A charge-neutrality calculation for a semiconductor must repeatedly find the Fermi level $\mu$ that puts a required mean number of electrons, $\nu$, on each defect. For a defect that holds zero, one or two electrons in one orbital, the search is shorter if the singly occupied state is left out. The model curves below show this search at $\nu=0.5$ for several values of $U$, the energy of the empty and doubly occupied states together minus twice that of the singly occupied one. The dashed curve is the shortcut.

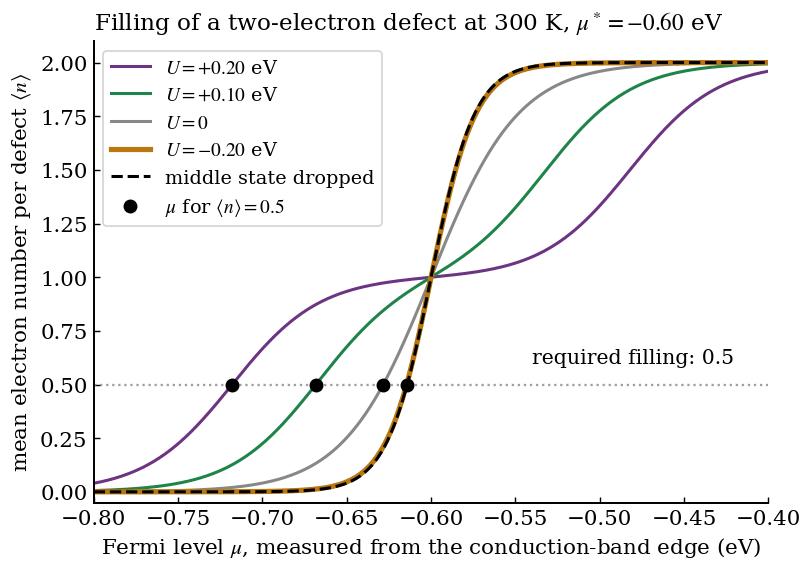

**Claim.** Let $\mu^*$ be half the energy of the doubly occupied state, measured from the empty one. With

$$z=e^{(\mu-\mu^*)/kT},\qquad r=e^{U/2kT},$$

the required Fermi level for $0<\nu<2$ follows from

$$z=\frac{\nu}{r(1-\nu)+\sqrt{r^2(1-\nu)^2+\nu(2-\nu)}}.$$

**Proof.** In equilibrium the empty, singly and doubly occupied states have the weights $1$, $2rz$ and $z^2$; the factor 2 counts the spin directions of a lone electron. Hence

$$\nu=\frac{2rz+2z^2}{1+2rz+z^2},$$

or

$$(2-\nu)z^2+2r(1-\nu)z-\nu=0.$$

The product of the two roots is negative, so exactly one is positive. Rationalizing its numerator gives the claim. $\square$

Dropping the middle state means deleting the weight $2rz$, which is the same as setting $r=0$. The root then becomes $z_0=\sqrt{\nu/(2-\nu)}$. The figure can test what this deletion does.

**Test 1: no interaction energy.** For $U=0$, $r=1$ and the square root in the claim equals 1. Thus $z=\nu/(2-\nu)=z_0^2$, and

$$\mu-\mu^*=2(\mu_0-\mu^*),$$

where $\mu_0$ is the shortcut's answer. At every height, the grey curve should therefore lie twice as far from the vertical line through the common crossing as the dashed curve does. Measure both distances along the dotted line, then repeat at $\langle n\rangle=1.50$, on the other side. The doubling comes from the counting: at $U=0$ the two spin places fill independently, whereas the shortcut admits electrons only in pairs.

**Test 2: strong repulsion.** When $r(1-\nu)$ is large and $\nu<1$, the claim reduces to

$$\mu\approx\mu^*-\frac U2+kT\ln\frac{\nu}{2(1-\nu)}.$$

Raising $U$ by 0.10 eV should move the solution left by 0.05 eV. The dots on the green and purple curves allow a direct check. The step from grey to green is shorter, because this limit has not yet been reached at $U=0$.

**Test 3: attraction.** For small $r$, expanding the root gives

$$\mu-\mu_0\approx-kT\,\frac{r(1-\nu)}{\sqrt{\nu(2-\nu)}}.$$

With $kT=0.02585$ eV and $U=-0.20$ eV, $r=0.0209$. At $\nu=0.5$ the shift is only about $-0.0003$ eV, which is why the dot for the orange curve sits on the dashed curve within the width of the lines. The denominator also gives a warning: as $\nu$ approaches zero, the correction grows even though $U$ is negative. Rare electrons have few partners, so the middle state cannot be ignored at arbitrarily low filling.

The price of the shortcut is larger than a horizontal distance suggests. Along the dotted line, the purple and dashed curves are about 0.10 eV apart. The density of free electrons in a sparsely occupied conduction band varies as $e^{\mu/kT}$, so using the shortcut's $\mu$ for the purple case would overestimate that density by

$$e^{0.10/0.02585}\approx 48,$$

or roughly fifty times, at this prescribed filling.

The choice of $\nu$ matters as much as $U$. Put $\nu=1$ into the claim: $r$ disappears and $z=1$. This is the common crossing of all the curves. A program checked only at one electron per defect would return the correct Fermi level with or without the middle state, even for the purple curve, where nearly every defect is then singly occupied. A useful check needs a second filling, away from that crossing.